# Mean acid lifetime in a film on a reactive substrate

## Model and conventions

A resist film occupies $0<z<H$, with $z$ measured upward from the substrate. Exposure leaves acid at the uniform concentration $c_0$. From $t=0$ the film is held at a constant bake temperature, and the acid diffuses with constant diffusivity $D$:

$$
\frac{\partial c}{\partial t}=D\,\frac{\partial^2 c}{\partial z^2},\qquad c(z,0)=c_0 .
$$

The top surface reflects acid. The substrate consumes it at the rate $s\,c(0,t)$ per unit area, where $s$ is a constant surface velocity. The flux toward the substrate is $+D\,\partial c/\partial z$, so the boundary conditions are

$$
\left.\frac{\partial c}{\partial z}\right|_{z=H}=0,\qquad
D\left.\frac{\partial c}{\partial z}\right|_{z=0}=s\,c(0,t).
$$

There is no quencher in the film and no other loss. The bake is taken to last until all acid has been consumed, so that every acid has a finite lifetime to be averaged. The dimensionless group that compares surface loss with diffusion is

$$
B=\frac{sH}{D}.
$$

The setting is a film on a passivated nitride surface, represented by a model with small $s$. The thickness is $H=$ 40 nm. The assumed diffusivity is $D=$ 20 nm²/s and the assumed surface velocity is $s=$ 0.05 nm/s, which give $B=$ 0.100.

## A wrong attempt

**This attempt is wrong, and so is its final answer.**

Let $T(z)$ be the mean time until loss for an acid that starts at height $z$. The backward Kolmogorov equation for diffusion, with a reflecting top and a partially absorbing bottom, gives

$$
D\,T''(z)=-1,\qquad T'(H)=0,\qquad D\,T'(0)=s\,T(0).
$$

One integration with the condition at the top gives $T'(z)=(H-z)/D$. The condition at the bottom then gives $T(0)=H/s$, and a second integration gives

$$
T(z)=\frac{H}{s}+\frac{1}{D}\left(Hz-\frac{z^2}{2}\right).
$$

The acid has to cross the film before it can be lost, so the film thickness is inserted for the starting height:

$$
\tau_{\text{wrong}}=T(H)=\frac{H}{s}+\frac{H^2}{2D}.
\qquad\textbf{(wrong)}
$$

For the nitride model this gives 840.0 s.

## The symptom

The answer has the right dimensions and the right limit $H/s$ when $D\to\infty$ at fixed $s$ and $H$. It fails a comparison with the slowest decay in the film.

Separation of variables gives modes $\cos[x_n(1-z/H)]$, which satisfy the condition at the top. The condition at the substrate requires

$$
x_n\tan x_n=B .
$$

There is one root $x_1$ between $0$ and $\pi/2$, and the other positive roots are larger. Mode $n$ decays exponentially with the time constant

$$
\tau_n=\frac{H^2}{D\,x_n^2},
$$

so $\tau_1$ is the longest of these times. By the completeness of Sturm–Liouville eigenfunctions, the uniform initial profile can be expanded in the modes. The fraction of acid that survives to time $t$ is then

$$
S(t)=\sum_{n} w_n e^{-t/\tau_n},\qquad
w_n=\frac{\left[\int_0^1\cos(x_n(1-u))\,du\right]^2}{\int_0^1\cos^2(x_n(1-u))\,du}
=\frac{2\sin^2x_n}{x_n^2+x_n\sin x_n\cos x_n}.
$$

Each weight is a square divided by the integral of a square, so it is positive. The weights sum to one because $S(0)=1$. The mean lifetime is the time integral of $S$, as shown in the mended derivation below, and therefore

$$
\tau=\sum_n w_n\tau_n\le\tau_1 .
$$

A mean lifetime for uniform acid cannot exceed the slowest time constant. In the nitride model $\tau_1=$ 826.8 s, while the attempt claims 840.0 s.

The violation occurs for every positive $B$. Write $x$ for $x_1$ and use $1/B=\cot x/x$. Then

$$
\tau_{\text{wrong}}-\tau_1
=\frac{H^2}{D}\left(\frac{\cot x}{x}+\frac12-\frac1{x^2}\right)
=\frac{H^2}{D}\,\frac{f(x)}{x^2\sin x},
$$

$$
f(x)=x\cos x-\sin x+\frac{x^2}{2}\sin x .
$$

Here $f(0)=0$ and $f'(x)=\tfrac12x^2\cos x$, which is positive for $0<x<\pi/2$. Hence $f(x)>0$ at the first root, and the claimed mean exceeds the longest time constant whatever the surface velocity.

## The faulty line

The function $T(z)$ is correct. The error is the line

$$
\tau_{\text{wrong}}=T(H).
$$

It gives the mean lifetime of acid that starts at the top surface, whereas the stated initial condition spreads the acid uniformly over all heights. Since $T'(z)=(H-z)/D$ is positive below the top, $T(H)$ is the largest value of $T$, and an average over the film must be smaller.

The excess can be found directly. An acid that starts at $z$ has a mean lifetime shorter than $T(H)$ by

$$
T(H)-T(z)=\frac{(H-z)^2}{2D}.
$$

The average of this difference over the film is

$$
\frac1H\int_0^H\frac{(H-z)^2}{2D}\,dz=\frac{H^2}{6D},
$$

which is the amount by which the wrong answer is too large.

## The mended derivation

The result also follows from the concentration itself, without the function $T$. The surviving fraction is

$$
S(t)=\frac{1}{c_0H}\int_0^H c(z,t)\,dz .
$$

The fraction lost between $t$ and $t+dt$ is $-dS$. Integration by parts gives the mean lifetime

$$
\tau=\int_0^\infty t\left(-\frac{dS}{dt}\right)dt=\int_0^\infty S(t)\,dt,
$$

where the boundary term $tS(t)$ vanishes at both ends because $S$ decays exponentially.

Define the time-integrated concentration

$$
C(z)=\int_0^\infty c(z,t)\,dt .
$$

Integrate the diffusion equation over all times. The left side becomes $c(z,\infty)-c(z,0)=-c_0$, so

$$
D\,C''(z)=-c_0,\qquad C'(H)=0,\qquad D\,C'(0)=s\,C(0).
$$

The condition at the top fixes the first integral:

$$
C'(z)=\frac{c_0(H-z)}{D}.
$$

At the substrate this gives $s\,C(0)=c_0H$. This equation is the acid balance: the total amount consumed per unit area equals the amount initially present. Hence $C(0)=c_0H/s$, and

$$
C(z)=c_0\left[\frac Hs+\frac1D\left(Hz-\frac{z^2}{2}\right)\right].
$$

The mean lifetime is the film average of $C/c_0$:

$$
\tau=\frac1{c_0H}\int_0^H C(z)\,dz
=\frac Hs+\frac1{DH}\left(\frac{H^3}{2}-\frac{H^3}{6}\right).
$$

Therefore

$$
\boxed{\;\tau=\frac Hs+\frac{H^2}{3D}\;}
$$

For the nitride model $\tau=$ 826.7 s, which lies below $\tau_1$ as required. The mode sum provides a separate check: its first three terms, with the roots $x_n$ found numerically, give 826.7 s and agree with the boxed formula to within one part in a million.

The comparison with the slowest decay extends to other surface velocities in the figure, which shows $\tau_{\text{wrong}}$ and $\tau_1$, each divided by the correct $\tau$, against $s$ at fixed $H=$ 40 nm and $D=$ 20 nm²/s. The wrong mean lies above the slowest time constant, while the correct mean, the line at 1, does not exceed it. Toward small $s$ both curves approach that line, so the slip is hardest to notice on a passivated surface.

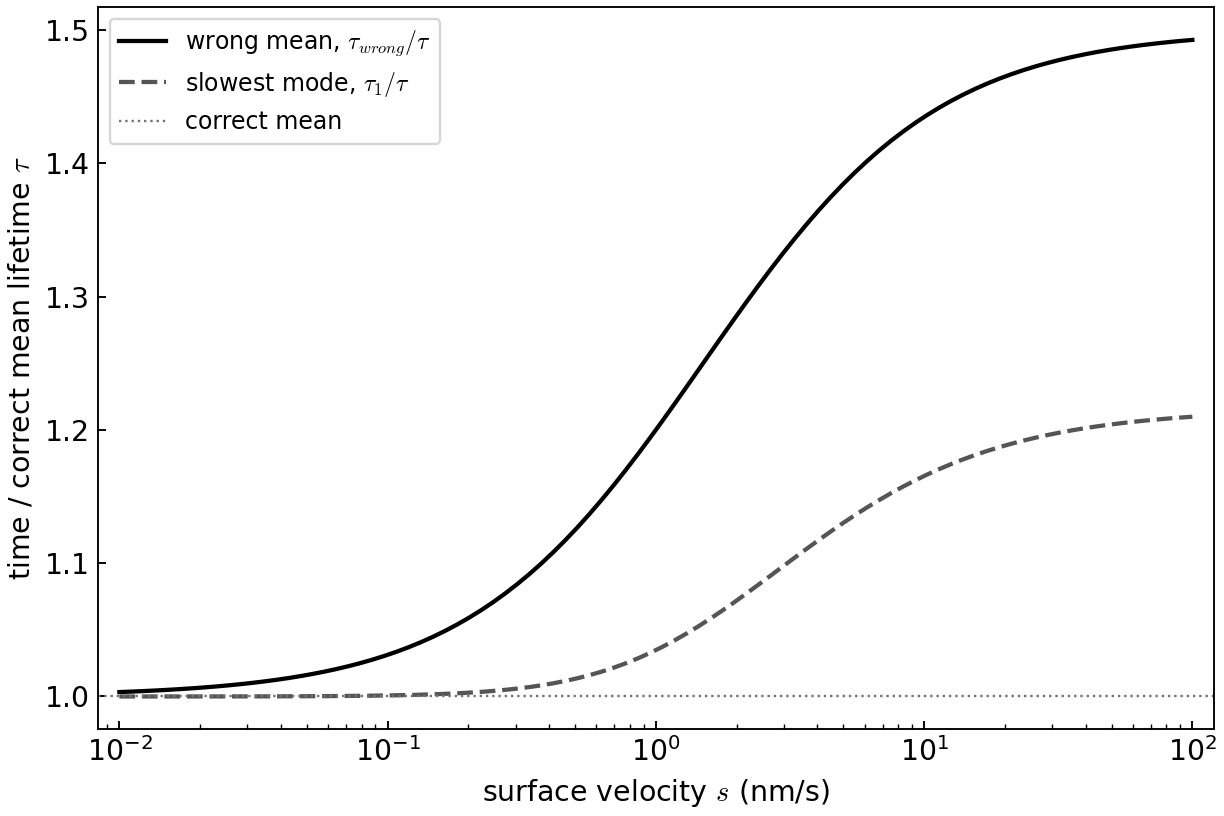

## Interfacial and diffusive control

The two terms separate the two resistances to loss. Their ratio is

$$
\frac{H^2/(3D)}{H/s}=\frac B3 .
$$

For $B<3$ the interfacial term is the larger, and for $B>3$ the diffusive term is the larger. At fixed $s$ and $D$ the terms are equal at the thickness $H_\times=3D/s$. The wrong formula would place this crossover at $2D/s$.

In the nitride model the interfacial term is 800 s and the diffusive term is 26.7 s. The interfacial term supplies 96.8 % of the mean lifetime. The crossover thickness is 1200 nm, against 800 nm from the wrong formula.

## Size of the error

The absolute error does not depend on $s$:

$$
\tau_{\text{wrong}}-\tau=\frac{H^2}{6D}.
$$

The relative error does:

$$
\frac{\tau_{\text{wrong}}-\tau}{\tau}=\frac{B}{6+2B}.
$$

It increases with $B$, from zero as $B\to0$ toward $1/2$ as $B\to\infty$. For the passivated nitride model the absolute error is 13.3 s and the relative error is 1.61 %.

The table compares this surface with two more reactive model surfaces. Their surface velocities are also assumed, and $H$ and $D$ are unchanged.

| $s$ (nm/s) | $B$ | Correct $\tau$ (s) | Wrong $\tau$ (s) | Relative error (%) |
|---:|---:|---:|---:|---:|
| 0.05 | 0.100 | 826.7 | 840.0 | 1.61 |
| 0.5 | 1 | 106.7 | 120.0 | 12.5 |
| 5 | 10 | 34.67 | 48.00 | 38.5 |

A small error in the lifetime does not imply a small error in a parameter inferred from it. Suppose that $\tau$, $H$ and $s$ are known and $D$ is sought. The correct formula gives $D=H^2/[3(\tau-H/s)]$, while the wrong one gives

$$
D_{\text{wrong}}=\frac{H^2}{2(\tau-H/s)}=\frac32D .
$$

The inferred diffusivity is too large by half, even on the passivated surface.

If instead $D$ is known and $s$ is sought, the wrong formula gives $H/s_{\text{wrong}}=\tau-H^2/(2D)=H/s-H^2/(6D)$. For $B<6$ this means

$$
s_{\text{wrong}}=\frac{s}{1-B/6}.
$$

In the nitride model the inferred surface velocity is too large by 1.69 %. With small $s$, the slip therefore changes the inferred surface velocity far less than the inferred diffusivity.